## Carburisation of a tungsten wire: diffusion and surface transfer from core radii

A hot tungsten wire takes up carbon from the gas during diamond growth. In the model used here it forms a single carbide as a concentric shell around an unreacted core. How much of the conversion time is due to diffusion through the shell, and how much to transfer at the surface?

### Data

The readings below are made up for this exercise and rounded as data are. Three pieces of wire of outer radius $R=$ 100 µm are carburised under the same constant conditions for different times $t$, then sectioned to measure the core radius $r$.

| Piece | $t$ (s) | $r$ (µm) |
|---|---|---|
| A | 1800 | 79.5 |
| B | 4800 | 60.4 |
| C | 9000 | 38.0 |

Each radius has an independent standard error $\sigma_r=$ 0.5 µm, rounding included. The times and $R$ are taken as exact. Pieces A and C serve to infer the parameters, and piece B tests the result.

### Model

The premises are:

- The outer radius stays fixed, and lost core volume becomes an equal volume of product.
- The product takes up $N$ carbon atoms per unit volume, and the core takes up none.
- Mobile carbon diffuses through the shell with constant diffusivity $D$. Its profile is quasi-steady, and changes in the amount of mobile carbon stored in the shell are left out of the balance.
- The mobile-carbon concentration is $C_i$ at the core and $C_s$ at the outer surface. The gas supplies the flux density $h(C_e-C_s)$, where $C_e$ is the surface concentration in equilibrium with the gas and $h$ is a transfer velocity.

Let $\Delta C=C_e-C_i$, with $C_e$ and $C_i$ constant. The inward carbon current per unit length, $J$, is the same through the surface and the shell:

$$J=2\pi R h(C_e-C_s)=\frac{2\pi D(C_s-C_i)}{\ln(R/r)} .$$

Eliminating $C_s$ adds the two resistances. Equating $J$ to the uptake gives

$$-2\pi N r\frac{dr}{dt}=\frac{2\pi\,\Delta C}{\dfrac{\ln(R/r)}{D}+\dfrac{1}{hR}} .$$

With $x=r/R$ and $x=1$ at $t=0$, integration yields

$$t=\tau_d\,g(x)+\tau_s\,s(x),$$

$$g=1-x^2+2x^2\ln x,\qquad s=1-x^2,$$

$$\tau_d=\frac{NR^2}{4D\,\Delta C},\qquad \tau_s=\frac{NR}{2h\,\Delta C}.$$

For $h\to\infty$ the second term vanishes, leaving the diffusion-limited law with full conversion time $\tau_d$. For finite $h$, since $g(0)=s(0)=1$, full conversion takes $\tau_d+\tau_s$.

### Is diffusion alone sufficient?

If it were, $t/g$ would be the same for every piece. Piece A gives 2.31 × 10⁴ s and piece C gives 1.56 × 10⁴ s. Since $g'=4x\ln x$, the standard error of $t/g$ is $4tx|\ln x|\,\sigma_x/g^2$, with $\sigma_x=\sigma_r/R$. The two values differ by more than five standard errors of their difference, so the surface term is retained.

### Inversion

The time law is linear in the two unknowns. With $\Delta=g_As_C-g_Cs_A$,

$$\tau_d=\frac{t_As_C-t_Cs_A}{\Delta},\qquad
\tau_s=\frac{g_At_C-g_Ct_A}{\Delta}.$$

The solution is unique for any two different radii between 0 and $R$. To see this, put $u=x^2$:

$$\frac{g}{s}=1+\frac{u\ln u}{1-u},\qquad
\frac{d}{du}\frac{g}{s}=\frac{\ln u+1-u}{(1-u)^2}<0 .$$

Thus $g/s$ falls as $x$ rises, and $x_A>x_C$ makes $\Delta<0$.

### Error propagation

Let $m=-\partial t/\partial x=2x(\tau_s-2\tau_d\ln x)$, which is positive here. At fixed times, to first order, each reading used obeys

$$g_i\,\delta\tau_d+s_i\,\delta\tau_s=m_i\,\delta x_i .$$

Solving the pair gives

$$\delta\tau_d=\frac{s_Cm_A\,\delta x_A-s_Am_C\,\delta x_C}{\Delta},$$

$$\delta\tau_s=\frac{-g_Cm_A\,\delta x_A+g_Am_C\,\delta x_C}{\Delta}.$$

For independent errors, the squares of the two contributions to each quantity add. An error in either radius shifts $\tau_d$ and $\tau_s$ in opposite directions. For their sum, the coefficients of each $\delta x_i$ must therefore be added before squaring.

### Results

| Quantity | Value | Standard error |
|---|---|---|
| $\tau_d$ (s) | 1.22 × 10⁴ | 450 |
| $\tau_s$ (s) | 2310 | 250 |
| $\tau_d+\tau_s$ (s) | 1.45 × 10⁴ | 230 |
| $D\Delta C/N=R^2/(4\tau_d)$ (µm²/s) | 0.205 | 0.0075 |
| $h\Delta C/N=R/(2\tau_s)$ (nm/s) | 21.7 | 2.4 |
| $D/h=R\tau_s/(2\tau_d)$ (µm) | 9.46 | 1.4 |

The full conversion time has a smaller standard error than either of its parts, because their errors partly cancel. Reading A contributes the larger share of the error in both $\tau_d$ and $\tau_s$.

The radii determine $D\Delta C/N$ and $h\Delta C/N$, but not $D$ or $h$ separately: multiplying both by a factor and dividing $\Delta C/N$ by it leaves every predicted radius unchanged. The ratio $D/h$ is free of this ambiguity.

### Test with piece B

At the measured radius of piece B, the observed time minus the predicted time is 75 s. Its standard error is

$$\sigma_x\sqrt{m_B^2+\sum_{i=A,C}\left(g_B\frac{\partial\tau_d}{\partial x_i}+s_B\frac{\partial\tau_s}{\partial x_i}\right)^2},$$

or 110 s. The difference lies within one standard error, so piece B is consistent with the two inferred parameters.

The surface term is the larger one until the core has shrunk to $r/R=$ 0.82; from there on the diffusion term exceeds it. The curves show both terms and their sum against the relative core radius, for $R=$ 100 µm and with $\tau_d$ and $\tau_s$ held at their inferred values. The total passes through A and C by construction, and the reading of piece B, which was not used in the inversion, lies close to it.

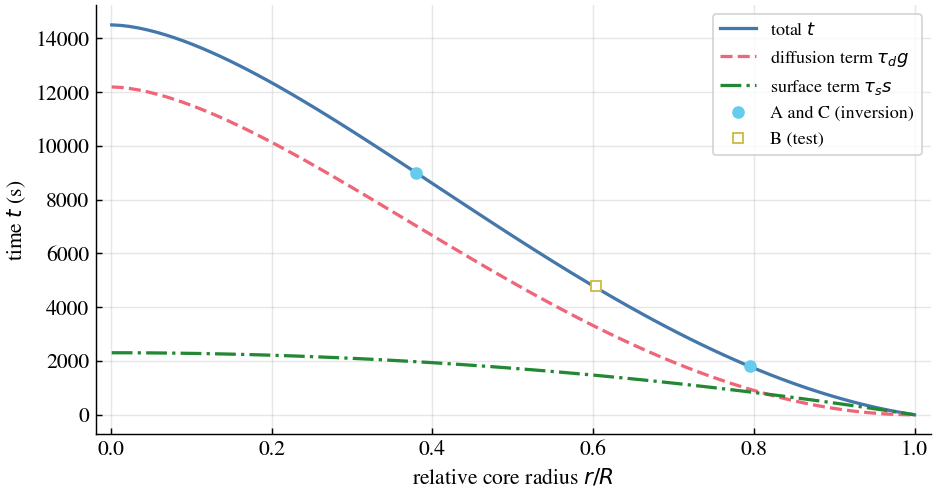

